\section*{Eigenvector-following step from the partitioned rational function}

\subsection*{1. Premises and notation}

\begin{itemize}
\item[P1.] $V(\mathbf x)$ is a single potential energy surface, four times continuously differentiable in $N\ge2$ internal coordinates. Overall translation and rotation are not among the coordinates.
\item[P2.] The coordinates are dimensionless: angles are in radians and lengths are divided by a fixed length $\ell$. The norm $|\cdot|$ is Euclidean in these coordinates, and $\|\cdot\|$ is the matrix norm it induces. Gradient and Hessian then both have the dimension of energy.
\item[P3.] The gradient $\mathbf g$ and the Hessian $H$ are evaluated from $V$ at every point visited.
\item[P4.] The target is an index-one saddle $\mathbf x^*$: there $\mathbf g=0$, and $H$ has one negative and $N-1$ positive eigenvalues.
\end{itemize}

$H$ is real and symmetric, so by the spectral theorem it has orthonormal eigenvectors $\mathbf u_i$, called modes. Resolve the gradient and a step $\mathbf h$ along them:
\begin{equation}
H\mathbf u_i=b_i\mathbf u_i,\quad b_1\le\dots\le b_N,\qquad
g_i=\mathbf u_i\cdot\mathbf g,\qquad h_i=\mathbf u_i\cdot\mathbf h .
\end{equation}
Taylor's theorem gives
\begin{equation}
V(\mathbf x+\mathbf h)-V(\mathbf x)=\sum_{i=1}^N\Bigl(g_ih_i+\tfrac12b_ih_i^2\Bigr)+O(|\mathbf h|^3).
\label{eq:taylor}
\end{equation}
A step is said to \emph{climb} mode $i$ if $g_ih_i>0$ and to \emph{descend} it if $g_ih_i<0$. We seek a step that climbs one chosen mode $k$ and descends the others, whatever the signs of the curvatures $b_i$.

For nonsingular $H$, the stationary point of the quadratic part of \eqref{eq:taylor} is the Newton--Raphson step,
\begin{equation}
h_i^{\rm NR}=-\frac{g_i}{b_i},\qquad g_ih_i^{\rm NR}=-\frac{g_i^2}{b_i}.
\label{eq:nr}
\end{equation}
It climbs the modes of negative curvature and descends those of positive curvature. Near a minimum with positive definite Hessian it therefore climbs no mode. Replacing $b_i$ by $b_i-\lambda$ changes this: a mode with $g_i\ne0$ is climbed if $\lambda>b_i$ and descended if $\lambda<b_i$. A rule for the shift $\lambda$ is derived next.

\subsection*{2. The rational function of a set of modes}

Let $S$ be any set of modes; sums in this section run over $i\in S$. Define
\begin{equation}
Q_S(h)=\sum\Bigl(g_ih_i+\tfrac12b_ih_i^2\Bigr),\qquad
R_S(h)=\frac{Q_S(h)}{1+|h|_S^2},\qquad |h|_S^2=\sum h_i^2 .
\label{eq:R}
\end{equation}
Since $R_S=Q_S\,[1-|h|_S^2+\dots]$, the functions $R_S$ and $Q_S$ agree through second order in $h$. Numerator and denominator both grow at most quadratically, and the denominator is positive and grows quadratically in every direction, so $R_S$ is bounded. The denominator depends on the scale chosen in P2, which is thus part of the definition.

\paragraph{Stationary points.}
The quotient rule gives
\begin{equation}
\frac{\partial R_S}{\partial h_i}=\frac{g_i+b_ih_i-2R_Sh_i}{1+|h|_S^2}.
\end{equation}
Write $\lambda=2R_S$ for twice the value at a stationary point. The derivatives vanish when
\begin{equation}
(b_i-\lambda)h_i=-g_i .
\label{eq:stat}
\end{equation}
Multiply by $h_i$ and sum:
\begin{equation}
\sum b_ih_i^2=\lambda|h|_S^2-\sum g_ih_i .
\label{eq:sumb}
\end{equation}
The definition of $\lambda$ reads $\lambda(1+|h|_S^2)=2\sum g_ih_i+\sum b_ih_i^2$. Insert \eqref{eq:sumb}; the terms $\lambda|h|_S^2$ cancel and leave
\begin{equation}
\lambda=\sum g_ih_i=-\sum(b_i-\lambda)h_i^2 ,
\label{eq:lam}
\end{equation}
where the second form uses \eqref{eq:stat}. Conversely, \eqref{eq:stat} and \eqref{eq:lam} give back $\lambda=2R_S$, so together they are equivalent to stationarity.

Let $B$ be the diagonal matrix of the $b_i$, and $g$, $h$ the columns of components in $S$. The two conditions form the eigenvalue problem of the augmented Hessian:
\begin{equation}
\begin{pmatrix}B&g\\ g^{\mathsf T}&0\end{pmatrix}
\begin{pmatrix}h\\1\end{pmatrix}
=\lambda\begin{pmatrix}h\\1\end{pmatrix}.
\label{eq:aug}
\end{equation}
If $\lambda$ differs from every $b_i$ in $S$, solve \eqref{eq:stat} for $h_i$ and substitute in \eqref{eq:lam}:
\begin{equation}
h_i=-\frac{g_i}{b_i-\lambda},\qquad
\lambda=\sum\frac{g_i^2}{\lambda-b_i}.
\label{eq:sec}
\end{equation}
The first relation is the shifted Newton--Raphson step. The second, the secular equation, fixes the shift.

\paragraph{Maximum or minimum.}
Let $(h,\lambda)$ solve \eqref{eq:stat} and \eqref{eq:lam}, and let $y$ be any trial step. From \eqref{eq:R},
\begin{equation}
(1+|y|_S^2)\,[2R_S(y)-\lambda]=\sum(b_i-\lambda)y_i^2+2\sum g_iy_i-\lambda .
\end{equation}
Replace $g_i$ by $-(b_i-\lambda)h_i$, and the last term $-\lambda$ by $\sum(b_i-\lambda)h_i^2$. The right side becomes a sum of squares:
\begin{equation}
2R_S(y)-\lambda=\frac{\sum(b_i-\lambda)(y_i-h_i)^2}{1+|y|_S^2}.
\label{eq:square}
\end{equation}
A root above every $b_i$ of the set therefore gives the unique global maximum of $R_S$. A root below every $b_i$ gives the unique global minimum.

\paragraph{Energy change along the step.}
By \eqref{eq:sumb} and \eqref{eq:lam}, $\sum b_ih_i^2=\lambda(|h|_S^2-1)$. For a fraction $t$ of the step,
\begin{equation}
Q_S(th)=\lambda t\Bigl(1-\tfrac12t+\tfrac12t\,|h|_S^2\Bigr).
\label{eq:frac}
\end{equation}
The bracket is positive for $0<t\le1$. The second-order energy change within $S$ thus has the sign of $\lambda$, for the full step and for any shortened one.

\subsection*{3. Partition}

With all $g_i\ne0$, a single shift that climbs mode $k$ and descends the rest must satisfy $b_k<\lambda<b_i$ for every $i\ne k$. No such number exists if another curvature lies at or below $b_k$. Two shifts remove this restriction. Split the modes into $\{k\}$ and the rest, each set with its own rational function:
\begin{equation}
R_p=\frac{g_kh_k+\frac12b_kh_k^2}{1+h_k^2},\qquad
R_n=\frac{\sum_{i\ne k}\bigl(g_ih_i+\frac12b_ih_i^2\bigr)}{1+\sum_{i\ne k}h_i^2}.
\end{equation}
The partitioned step is defined as the one that maximises $R_p$ and minimises $R_n$. The two functions depend on different components, so the two problems are independent.

Let $q$ label the mode of lowest curvature among $i\ne k$. Two further premises are made at each point visited:
\begin{itemize}
\item[P5.] $g_k\ne0$ or $b_k<0$.
\item[P6.] $g_q\ne0$ or $b_q>0$.
\end{itemize}

\subsection*{4. The climbing mode}

For $S=\{k\}$ the secular equation is the quadratic $\lambda(\lambda-b_k)=g_k^2$. Its upper root is
\begin{equation}
\lambda_p=\tfrac12b_k+\tfrac12\sqrt{b_k^2+4g_k^2}.
\label{eq:lp}
\end{equation}
The square root is at least $|b_k|$, so $\lambda_p\ge0$. Under P5 it exceeds $b_k$, so $\lambda_p>b_k$. By \eqref{eq:square} this root gives the maximum of $R_p$, at
\begin{equation}
h_k=\frac{g_k}{\lambda_p-b_k}=\frac{2g_k}{\sqrt{b_k^2+4g_k^2}-b_k}.
\label{eq:hk}
\end{equation}
The denominator is positive, so $h_k$ has the sign of $g_k$: the mode is climbed for either sign of $b_k$.

Square \eqref{eq:hk} and use $g_k^2=\lambda_p(\lambda_p-b_k)$:
\begin{equation}
h_k^2=\frac{\lambda_p}{\lambda_p-b_k}.
\label{eq:len}
\end{equation}
Hence $|h_k|<1$ for $b_k<0$, and $|h_k|\ge1$ for $b_k\ge0$.

As $g_k\to0$ at fixed $b_k>0$, the root tends to $b_k$ and $h_k=\lambda_p/g_k$ diverges as $b_k/g_k$. At $g_k=0$, where P5 fails, $R_p=\frac12b_kh_k^2/(1+h_k^2)$ approaches its upper bound $b_k/2$ without reaching it. A search from a minimum must therefore start at a displaced point with $g_k\ne0$, and by \eqref{eq:hk} the sign of $g_k$ sets the direction of the first step along $\mathbf u_k$.

\subsection*{5. The descending modes}

For the remaining modes the secular equation is $F(\lambda)=0$, with
\begin{equation}
F(\lambda)=\lambda-\sum_{i\ne k}\frac{g_i^2}{\lambda-b_i},\qquad
F'(\lambda)=1+\sum_{i\ne k}\frac{g_i^2}{(\lambda-b_i)^2}>0 .
\end{equation}
On $\lambda<b_q$ the function $F$ is continuous and strictly increasing, and $F\to-\infty$ as $\lambda\to-\infty$. P6 leaves two cases.
\begin{itemize}
\item If $g_q\ne0$, then $F\to+\infty$ as $\lambda$ approaches $b_q$ from below.
\item If $b_q>0$, then $\lambda=0$ lies in the interval and $F(0)=\sum_{i\ne k}g_i^2/b_i\ge0$.
\end{itemize}
In either case the intermediate value theorem gives a root below $b_q$, and monotonicity makes it the single root there. It is therefore the lowest root, $\lambda_n$. Every denominator $\lambda_n-b_i$ is negative, so
\begin{equation}
\lambda_n<b_q,\qquad
\lambda_n=-\sum_{i\ne k}\frac{g_i^2}{b_i-\lambda_n}\le0 .
\label{eq:ln}
\end{equation}
By \eqref{eq:square} this root gives the minimum of $R_n$. Each mode $i\ne k$ with $g_i\ne0$ is descended, since $g_ih_i=-g_i^2/(b_i-\lambda_n)<0$.

An eigenvector of the matrix in \eqref{eq:aug} with zero last component has one of the $b_i$ as its eigenvalue. Any eigenvalue below $b_q$ thus has an eigenvector of the form shown in \eqref{eq:aug} and solves $F=0$. So $\lambda_n$ is also the lowest eigenvalue of the augmented Hessian of the descending modes.

\subsection*{6. The step}

Under P1--P3, P5 and P6, the eigenvector-following step is
\begin{equation}
\boxed{\;
\begin{aligned}
\mathbf h&=-\frac{g_k}{b_k-\lambda_p}\,\mathbf u_k-\sum_{i\ne k}\frac{g_i}{b_i-\lambda_n}\,\mathbf u_i,\\
\lambda_p&=\tfrac12b_k+\tfrac12\sqrt{b_k^2+4g_k^2},\\
\lambda_n&=\sum_{i\ne k}\frac{g_i^2}{\lambda_n-b_i}\quad\text{(lowest root)}.
\end{aligned}\;}
\label{eq:step}
\end{equation}
Reversing the sign of $\mathbf u_i$ reverses $g_i$ and leaves $\mathbf h$ unchanged. Multiplying $V$ by a positive constant multiplies all $g_i$, $b_i$ and both shifts by that constant, and again leaves $\mathbf h$ unchanged.

Since \eqref{eq:hk} is unbounded near a minimum, we fix a largest step length $\Delta$ and define the iteration by
\begin{equation}
\mathbf x'=\mathbf x+t\,\mathbf h,\qquad t=\min\bigl(1,\Delta/|\mathbf h|\bigr).
\label{eq:iter}
\end{equation}
By \eqref{eq:frac}, the second-order energy change of the capped step is non-negative along mode $k$ and non-positive in the remaining modes taken together.

\paragraph{Possible limits.}
Suppose the iterates converge to a point with nonsingular Hessian. The step lengths $\min(|\mathbf h|,\Delta)$ tend to zero, so $\mathbf h\to0$. By \eqref{eq:len}, $b_k<0$ from some iteration on.

Let $M$ bound all $|b_i|$ near the limit. If $b_q<0$, then \eqref{eq:ln} gives $|\lambda_n|>|b_q|$, while \eqref{eq:lam} gives $|\lambda_n|\le(M+|\lambda_n|)|\mathbf h|^2$. Together,
\begin{equation}
|\mathbf h|^2\ge\frac{|\lambda_n|}{M+|\lambda_n|}>\frac{|b_q|}{M+|b_q|}.
\end{equation}
Near a nonsingular limit $|b_q|$ stays away from zero, so this contradicts $\mathbf h\to0$. Hence $b_q>0$ from some iteration on.

Finally, \eqref{eq:lam} shows that both shifts tend to zero with $\mathbf h$, and \eqref{eq:stat} then gives $\mathbf g\to0$. Any limit with nonsingular Hessian is an index-one saddle.

\subsection*{7. Convergence near the saddle}

Take P4 and follow the mode of negative curvature, $k=1$. Write $\mathbf e=\mathbf x-\mathbf x^*$ for the error. By P1 and the continuity of eigenvalues, there are a ball $|\mathbf e|\le\rho$ and positive constants $m$, $M$, $L$ such that within the ball
\begin{equation}
b_1\le-m,\qquad b_i\ge m\ \ (i\ge2),\qquad |b_i|\le M,\qquad
\|H(\mathbf x)-H(\mathbf y)\|\le L|\mathbf x-\mathbf y| .
\end{equation}
P5 and P6 then hold throughout the ball. Integrating the Hessian along the line from the saddle gives
\begin{equation}
\mathbf g=\int_0^1H(\mathbf x^*+\tau\mathbf e)\,\mathbf e\,d\tau,\qquad |\mathbf g|\le M|\mathbf e| .
\label{eq:gint}
\end{equation}

\paragraph{The shifts are of second order.}
Since $b_1<0\le\lambda_p$, and $\lambda_n\le0<b_i$ for $i\ge2$, the secular equations read
\begin{equation}
\lambda_p=\frac{g_1^2}{|b_1|+\lambda_p},\qquad
|\lambda_n|=\sum_{i\ge2}\frac{g_i^2}{b_i+|\lambda_n|}.
\end{equation}
Every denominator is at least $m$, so both shifts are bounded in magnitude by $|\mathbf g|^2/m$. Dropping the shift from a denominator therefore changes its reciprocal by $O(|\mathbf g|^2)$, and
\begin{equation}
\lambda_p=\frac{g_1^2}{|b_1|}+O(|\mathbf g|^4),\qquad
\lambda_n=-\sum_{i\ge2}\frac{g_i^2}{b_i}+O(|\mathbf g|^4).
\label{eq:small}
\end{equation}
The choice $k=1$ is needed here: for a followed mode of positive curvature, $\lambda_p>b_k$ does not vanish with the gradient.

\paragraph{The step differs from Newton--Raphson at third order.}
Let $\lambda$ be the shift that belongs to mode $i$. It is zero or opposite in sign to $b_i$, so
\begin{equation}
h_i=\frac{h_i^{\rm NR}}{1+|\lambda|/|b_i|},\qquad
|h_i-h_i^{\rm NR}|\le\frac{|g_i|\,|\lambda|}{b_i^2}\le\frac{|g_i|\,|\mathbf g|^2}{m^3}.
\end{equation}
Square, sum over the modes and use \eqref{eq:gint}:
\begin{equation}
|\mathbf h|\le\frac Mm|\mathbf e|,\qquad
|\mathbf h-\mathbf h^{\rm NR}|\le\frac{|\mathbf g|^3}{m^3}\le\frac{M^3}{m^3}|\mathbf e|^3 .
\label{eq:third}
\end{equation}

\paragraph{The error is squared at each step.}
From $\mathbf h^{\rm NR}=-H^{-1}\mathbf g$ and \eqref{eq:gint},
\begin{equation}
\mathbf e+\mathbf h^{\rm NR}=H^{-1}(H\mathbf e-\mathbf g)
=H^{-1}\int_0^1\bigl[H(\mathbf x)-H(\mathbf x^*+\tau\mathbf e)\bigr]\mathbf e\,d\tau .
\label{eq:nrerr}
\end{equation}
The bracket has norm at most $L(1-\tau)|\mathbf e|$, the integral of $1-\tau$ is $1/2$, and $\|H^{-1}\|\le1/m$. So the norm of \eqref{eq:nrerr} is at most $L|\mathbf e|^2/(2m)$.

Reduce $\rho$ until $M\rho/m\le\Delta$; the constants $m$, $M$, $L$ remain valid. By \eqref{eq:third} the cap is then inactive, and the new error is $\mathbf e'=\mathbf e+\mathbf h$. The triangle inequality gives
\begin{equation}
|\mathbf e'|\le\frac{L}{2m}|\mathbf e|^2+\frac{M^3}{m^3}|\mathbf e|^3\le C|\mathbf e|^2,\qquad
C=\frac{L}{2m}+\frac{M^3\rho}{m^3}.
\label{eq:quad}
\end{equation}
Reduce $\rho$ further until $C\rho\le1/2$. Each step then at least halves the error, so the iterates stay in the ball and converge to $\mathbf x^*$. By \eqref{eq:quad} the convergence is at least quadratic.

\paragraph{Leading error term.}
Let $H_*$ be the Hessian at the saddle, and let $T[\mathbf e,\mathbf e]$ be the vector with components $\sum_{\beta\gamma}V_{\mu\beta\gamma}e_\beta e_\gamma$, where subscripts on $V$ denote derivatives, here taken at $\mathbf x^*$. Taylor's theorem gives
\begin{equation}
\mathbf g=H_*\mathbf e+\tfrac12T[\mathbf e,\mathbf e]+O(|\mathbf e|^3),\qquad
H\mathbf e=H_*\mathbf e+T[\mathbf e,\mathbf e]+O(|\mathbf e|^3).
\end{equation}
Insert these in \eqref{eq:nrerr}, with $H^{-1}=H_*^{-1}+O(|\mathbf e|)$, and use \eqref{eq:third}:
\begin{equation}
\mathbf e'=\tfrac12H_*^{-1}T[\mathbf e,\mathbf e]+O(|\mathbf e|^3).
\label{eq:lead}
\end{equation}
The shifts do not enter the quadratic term, which is that of the Newton--Raphson iteration.

\subsection*{8. Illustration: ethane torsion from staggered to eclipsed}

\paragraph{Model.}
Keep two coordinates: the torsion angle $\phi$, with $\phi=0$ eclipsed and $\phi=\pi/3$ staggered, and the C--C distance $r$, equal to $r_0$ in the staggered form. Assume a threefold barrier whose height falls linearly as the bond stretches:
\begin{equation}
V=\tfrac12V_3(1+\cos3\phi)\,[1-a(r-r_0)]+\tfrac12\kappa(r-r_0)^2 .
\end{equation}
The assumed parameters are $V_3=12$~kJ\,mol$^{-1}$, $\kappa=2500$~kJ\,mol$^{-1}$\,\AA$^{-2}$ and $a=3$~\AA$^{-1}$. All results below belong to this model.

Choose $\ell=1$~\AA{} and put $s=(r-r_0)/\ell$, $\varepsilon=V_3/2$, $\alpha=a\ell$, $K=\kappa\ell^2$. The derivatives are
\begin{equation}
\begin{aligned}
V_\phi&=-3\varepsilon(1-\alpha s)\sin3\phi, & V_s&=Ks-\alpha\varepsilon(1+\cos3\phi),\\
V_{\phi\phi}&=-9\varepsilon(1-\alpha s)\cos3\phi, & V_{\phi s}&=3\alpha\varepsilon\sin3\phi,\qquad V_{ss}=K .
\end{aligned}
\end{equation}
The staggered point $(\phi,s)=(\pi/3,0)$ is a minimum with $V=0$ and curvatures $9\varepsilon$ and $K$. The eclipsed stationary point and its energy are
\begin{equation}
\phi^*=0,\qquad s^*=\frac{2\alpha\varepsilon}{K},\qquad V^\ddagger=2\varepsilon-\frac{2\alpha^2\varepsilon^2}{K}.
\end{equation}
There the bond is longer by $1.44$~pm and $V^\ddagger=11.7408$~kJ\,mol$^{-1}$. The Hessian is diagonal, with $b_1^*=-9\varepsilon(1-\alpha s^*)=-51.7$~kJ\,mol$^{-1}$ and $b_2^*=K$, so P4 holds.

\paragraph{One iteration.}
For $V_{\phi\phi}<K$, which holds at every iterate below, the Hessian is diagonalised by a rotation through an angle $|\theta|<\pi/4$:
\begin{equation}
\begin{gathered}
\tan2\theta=\frac{2V_{\phi s}}{K-V_{\phi\phi}},\qquad
\mathbf u_1=(\cos\theta,-\sin\theta),\qquad \mathbf u_2=(\sin\theta,\cos\theta),\\
b_1=V_{\phi\phi}-V_{\phi s}\tan\theta,\qquad b_2=K+V_{\phi s}\tan\theta .
\end{gathered}
\end{equation}
Follow $k=1$, the torsional mode. With one descending mode the secular equation is a quadratic, and its lower root is
\begin{equation}
\lambda_n=\tfrac12b_2-\tfrac12\sqrt{b_2^2+4g_2^2}.
\end{equation}
P5 fails at the staggered minimum, so start at $\phi=55^\circ$, $s=0$. Apply \eqref{eq:step} and \eqref{eq:iter} with $\Delta=0.25$.

\paragraph{Results.}
In the table $j$ counts the iterations, $b_1$ and the shifts are in kJ\,mol$^{-1}$, $|\mathbf h|$ is the length before capping, and $\mathbf e=(\phi,\,s-s^*)$ with $\phi$ in radians.

\begin{center}
\small
\begin{tabular}{rrrrrrrr}
\hline
$j$ & $\phi$ (deg) & $r-r_0$ (pm) & $b_1$ & $\lambda_p$ & $\lambda_n$ & $|\mathbf h|$ & $|\mathbf e|$\\
\hline
0 & $55$ & $0$ & $52.1$ & $52.5$ & $-1.64 \times 10^{-4}$ & $11.3$ & $0.960$\\
1 & $40.7$ & $0.143$ & $27.7$ & $34.3$ & $-0.0106$ & $2.27$ & $0.710$\\
2 & $26.4$ & $0.629$ & $-11.2$ & $12.5$ & $-0.0147$ & $0.727$ & $0.460$\\
3 & $12.0$ & $1.240$ & $-42.4$ & $2.32$ & $-0.00112$ & $0.228$ & $0.210$\\
4 & $-1.02$ & $1.592$ & $-51.4$ & $0.0164$ & $-0.00585$ & $0.0180$ & $0.0179$\\
5 & $0.00550$ & $1.441$ & $-51.7$ & $4.76 \times 10^{-7}$ & $-2.69 \times 10^{-7}$ & $9.65 \times 10^{-5}$ & $9.65 \times 10^{-5}$\\
6 & $-1.79 \times 10^{-7}$ & $1.440$ & -- & -- & -- & -- & $3.14 \times 10^{-9}$\\
\hline
\end{tabular}
\end{center}

At $j=0$ both curvatures are positive. The Newton--Raphson step \eqref{eq:nr} would lead to $\phi=60.1^\circ$, closer to the staggered minimum. The partitioned step has $\lambda_p>b_1$ and moves towards the eclipsed form.

At $j=0$ and $1$, $b_1>0$ and $|\mathbf h|>1$, as \eqref{eq:len} requires. From $j=2$ on, $b_1$ is negative. The cap acts at $j=0,1,2$ and is inactive afterwards.

Where between the two forms does the partitioned step part from the Newton--Raphson step? The figure shows both uncapped lengths against $\phi$ at $s=0$: they agree near the eclipsed saddle, but at $\phi=30.4^\circ$, where $b_1=0$, the Newton--Raphson step diverges while the partitioned step passes smoothly through a length close to $1$. At larger angles the Newton--Raphson step points towards the staggered minimum and shrinks as that is approached, whereas the partitioned step still climbs the torsional mode and grows without bound, which is why the cap $\Delta=0.25$ is needed.

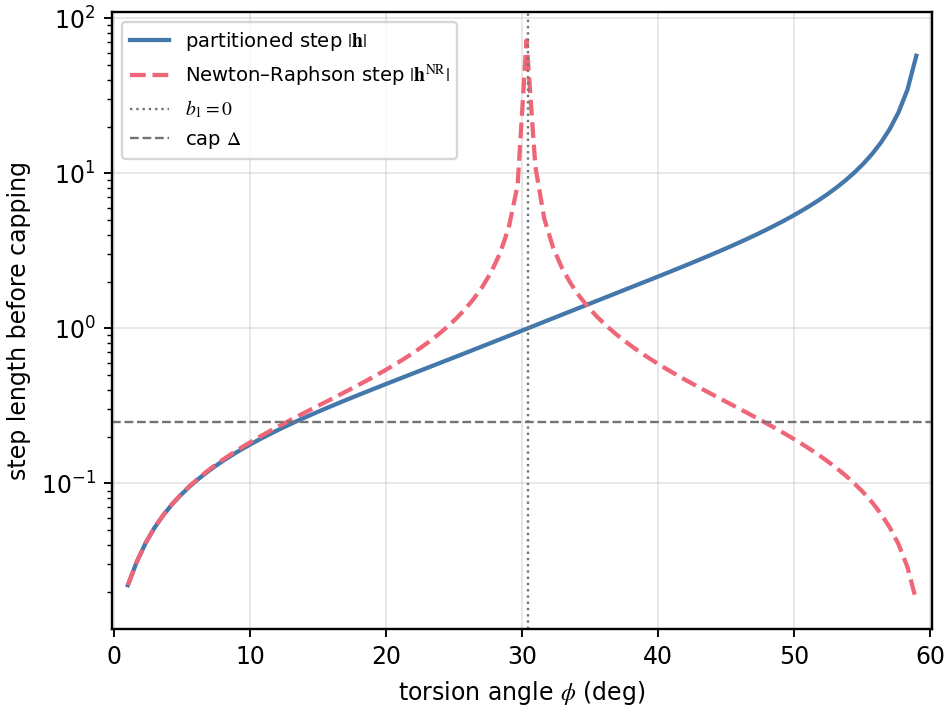

At $j=4$ the shifts are $\lambda_p=0.016449$ and $\lambda_n=-0.0058512$~kJ\,mol$^{-1}$. The leading terms of \eqref{eq:small} give $0.016455$ and $-0.0058512$~kJ\,mol$^{-1}$.

At the saddle $V_{\phi\phi s}=9\alpha\varepsilon$, while $V_{\phi\phi\phi}=V_{\phi ss}=V_{sss}=0$. Equation \eqref{eq:lead} becomes
\begin{equation}
e_\phi'=-\frac{\alpha\,e_\phi e_s}{1-\alpha s^*}+O(|\mathbf e|^3),\qquad
e_s'=\tfrac12\,\frac{9\alpha\varepsilon}{K}\,e_\phi^2+O(|\mathbf e|^3).
\end{equation}
Applied to the errors at $j=5$, these quadratic terms give $e_\phi'=-3.12 \times 10^{-9}$ and $e_s'=2.98 \times 10^{-10}$. The iteration gives $-3.12 \times 10^{-9}$ and $2.98 \times 10^{-10}$, within one per cent of them. After six steps the energy is $11.7408$~kJ\,mol$^{-1}$, equal to the model's barrier $V^\ddagger$ to the figures shown.